# Scattering by a 40 nm latex sphere at 266 nm

## Problem

A model sphere stands for a polystyrene latex particle. Its diameter is $d$ = 40 nm, and it sits in vacuum in a linearly polarised plane wave of wavelength $\lambda$ = 266 nm and irradiance $I_0$ = 1000 W/cm². The sphere is homogeneous and nonmagnetic, with an assumed relative permittivity $\varepsilon$ = 3 + 0.1 i at this wavelength. Fields vary as $e^{-i\omega t}$, so a positive imaginary part means absorption.

To leading order in $ka$, with $a=d/2$ and $k=2\pi/\lambda$, find

1. the scattering cross-section $C$;
2. the scattered power $P$ and the number of photons scattered per second;
3. the power scattered by a sphere of diameter 20 nm, and the diameter that scatters the power of part 2 at 532 nm, with $\varepsilon$ and $I_0$ unchanged.

## Solution, with comments in the margin

### "The field around the sphere is static"

> **Which term is dropped?** With lengths measured in units of $a$, Faraday's law reads $\nabla\times\mathbf E=i(ka)\,c\mathbf B$. At order zero in $ka$, with $\varepsilon$ fixed, the right side vanishes. Hence $\mathbf E=-\nabla\Phi$, and $\nabla\cdot(\varepsilon\mathbf E)=0$ gives $\nabla^2\Phi=0$ on each side of the surface. The field still oscillates in time; its spatial form is that of electrostatics.

The incident phase at the surface differs from that at the centre by at most $ka$, so at this order the sphere sees a uniform amplitude $E_0\hat{\mathbf z}$.

### "Take a potential proportional to $\cos\theta$"

Let $\theta$ be the angle from $\hat{\mathbf z}$, the direction of the incident field. Then

$$\Phi_\text{in}=-A\,r\cos\theta,\qquad \Phi_\text{out}=-E_0\,r\cos\theta+\frac{B\cos\theta}{r^2}.$$

> **Why no other multipoles?** Each Legendre order $\ell$ meets the boundary conditions separately, and the incident field drives $\ell=1$ alone. An undriven order needs $\varepsilon\ell=-(\ell+1)$ to be nonzero. The real part of $\varepsilon$ is positive here, so those orders vanish.

Continuity of $\Phi$ and of $\varepsilon\,\partial\Phi/\partial r$ at $r=a$ gives

$$A=E_0-\frac{B}{a^3},\qquad \varepsilon A=E_0+\frac{2B}{a^3}.$$

Eliminating $A$ yields

$$B=a^3\beta E_0,\qquad \beta=\frac{\varepsilon-1}{\varepsilon+2}.$$

A static dipole $p\hat{\mathbf z}$ has the potential $p\cos\theta/(4\pi\varepsilon_0r^2)$. Comparison with the $B$ term gives $p=4\pi\varepsilon_0a^3\beta E_0$.

### "The dipole radiates"

> **How can a static solution radiate?** It fixes $p$ in the near zone. The complete field of an oscillating dipole, with $\mathbf n=\mathbf r/r$, is
>
> $$\mathbf E=\frac{e^{ikr}}{4\pi\varepsilon_0}\left\{\frac{k^2(\mathbf n\times\mathbf p)\times\mathbf n}{r}+\left[3\mathbf n(\mathbf n\cdot\mathbf p)-\mathbf p\right]\left(\frac1{r^3}-\frac{ik}{r^2}\right)\right\}.$$
>
> For $kr\ll1$ it becomes the static dipole field found above. For $kr\gg1$ the first term remains, with the same $p$.

The far-field magnitude is $k^2|p|\sin\theta/(4\pi\varepsilon_0r)$. The time-averaged intensity is $\tfrac12\varepsilon_0c|\mathbf E|^2$, so

$$P=\int\frac{ck^4|p|^2\sin^2\theta}{32\pi^2\varepsilon_0r^2}\,r^2\,d\Omega=\frac{ck^4|p|^2}{12\pi\varepsilon_0},$$

where $\int\sin^2\theta\,d\Omega=8\pi/3$.

> **Where does the modulus come from?** The time average of a squared oscillation is half the squared modulus of its complex amplitude. The phase of $\beta$ therefore drops out of the power, while its modulus retains the imaginary part of $\varepsilon$.

Division by $I_0=\tfrac12\varepsilon_0c|E_0|^2$ gives

$$C=\frac{P}{I_0}=\frac{8\pi}{3}k^4a^6\left|\frac{\varepsilon-1}{\varepsilon+2}\right|^2.$$

### "So it goes as $d^6/\lambda^4$"

> **What happens to the prefactor?** Changing from radius to diameter brings $a^6=d^6/64$, and $k^4=16\pi^4/\lambda^4$. Thus
>
> $$C=\frac{2\pi^5}{3}\,\frac{d^6}{\lambda^4}\,|\beta|^2.$$
>
> Length to the sixth power over length to the fourth leaves an area.

**Part 1.** The optical factor is

$$|\beta|^2=\frac{(\operatorname{Re}\varepsilon-1)^2+(\operatorname{Im}\varepsilon)^2}{(\operatorname{Re}\varepsilon+2)^2+(\operatorname{Im}\varepsilon)^2},$$

which equals 0.160. With $d^6$ = 4.10 × 10⁹ nm⁶ and $\lambda^4$ = 5.01 × 10⁹ nm⁴,

$C$ = **26.8 nm²**.

The ratio of $C$ to the geometric area $\pi a^2$ is 0.0213.

**Part 2.** The scattered power is $P=CI_0$. In SI units, $C$ = 2.68 × 10⁻¹⁷ m² and $I_0$ = 1.00 × 10⁷ W/m², so

$P$ = **2.68 × 10⁻¹⁰ W**.

Each photon carries $hc/\lambda$ = 7.47 × 10⁻¹⁹ J. The scattered photon rate is $P\lambda/(hc)$ = **3.58 × 10⁸ s⁻¹**, counted over all directions.

### "The signal follows the same law"

> **Which signal?** Let the detector output be proportional to collected power, with $I_0$, $\varepsilon$ and the collection aperture fixed. The angular pattern $\sin^2\theta$ contains neither $d$ nor $\lambda$, so the collected fraction is fixed too, and the signal scales as $d^6/\lambda^4$. A photon count carries the extra factor $\lambda/(hc)$ and scales as $d^6/\lambda^3$. If $\varepsilon$ changes with wavelength, $|\beta(\lambda)|^2$ stays in the scaling.

**Part 3.** For the smaller sphere,

$$P_\text{s}=P\left(\frac{d_\text{s}}{d}\right)^6,$$

which gives **4.18 × 10⁻¹² W**. Halving the diameter divides the power by $2^6$.

Equal power at wavelength $\lambda_2$ requires $d_2^6/\lambda_2^4=d^6/\lambda^4$, hence

$$d_2=d\left(\frac{\lambda_2}{\lambda}\right)^{2/3},$$

or **63.5 nm**. At this equal power, the photon rate is larger by the factor $\lambda_2/\lambda$.

### "The sphere is much smaller than the wavelength"

> **Is 40 nm small enough?** Here $x=ka$ is 0.472, and inside the sphere $|\sqrt\varepsilon|\,x$ is 0.818. Mie theory for a homogeneous sphere supplies the terms beyond leading order:
>
> $$C_\text{Mie}=\frac{2\pi}{k^2}\sum_{n\ge1}(2n+1)\left(|a_n|^2+|b_n|^2\right).$$
>
> With $m=\sqrt\varepsilon$, $\psi_n(z)=z\,j_n(z)$, $\xi_n(z)=z\,h_n^{(1)}(z)$ and primes for derivatives with respect to the argument,
>
> $$a_n=\frac{m\psi_n(mx)\psi_n'(x)-\psi_n(x)\psi_n'(mx)}{m\psi_n(mx)\xi_n'(x)-\xi_n(x)\psi_n'(mx)},$$
>
> $$b_n=\frac{\psi_n(mx)\psi_n'(x)-m\psi_n(x)\psi_n'(mx)}{\psi_n(mx)\xi_n'(x)-m\xi_n(x)\psi_n'(mx)}.$$
>
> As $x\to0$, $a_1\to-\tfrac{2i}{3}x^3\beta$ and the other coefficients are of higher order, which returns the formula for $C$. At the present $x$, the terms $n=1$ and $n=2$ sum to 28.0 nm². This exceeds the leading-order cross-section by 4.6 %.

The excess of the Mie cross-section over the leading-order one first grows with diameter, then passes through a maximum and declines. It is plotted as $C_\text{Mie}/C-1$, with the terms $n=1$ and $n=2$ in the sum, at fixed $\lambda$ = 266 nm and $\varepsilon$ = 3 + 0.1 i. Towards small diameters the curve goes to zero, where the two cross-sections agree.

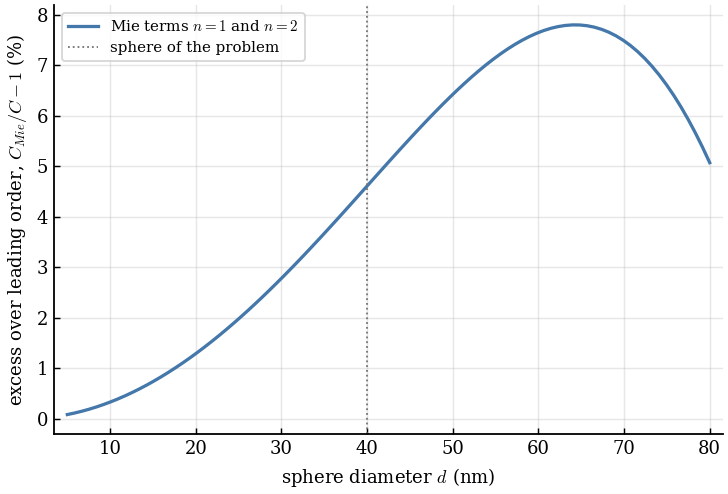

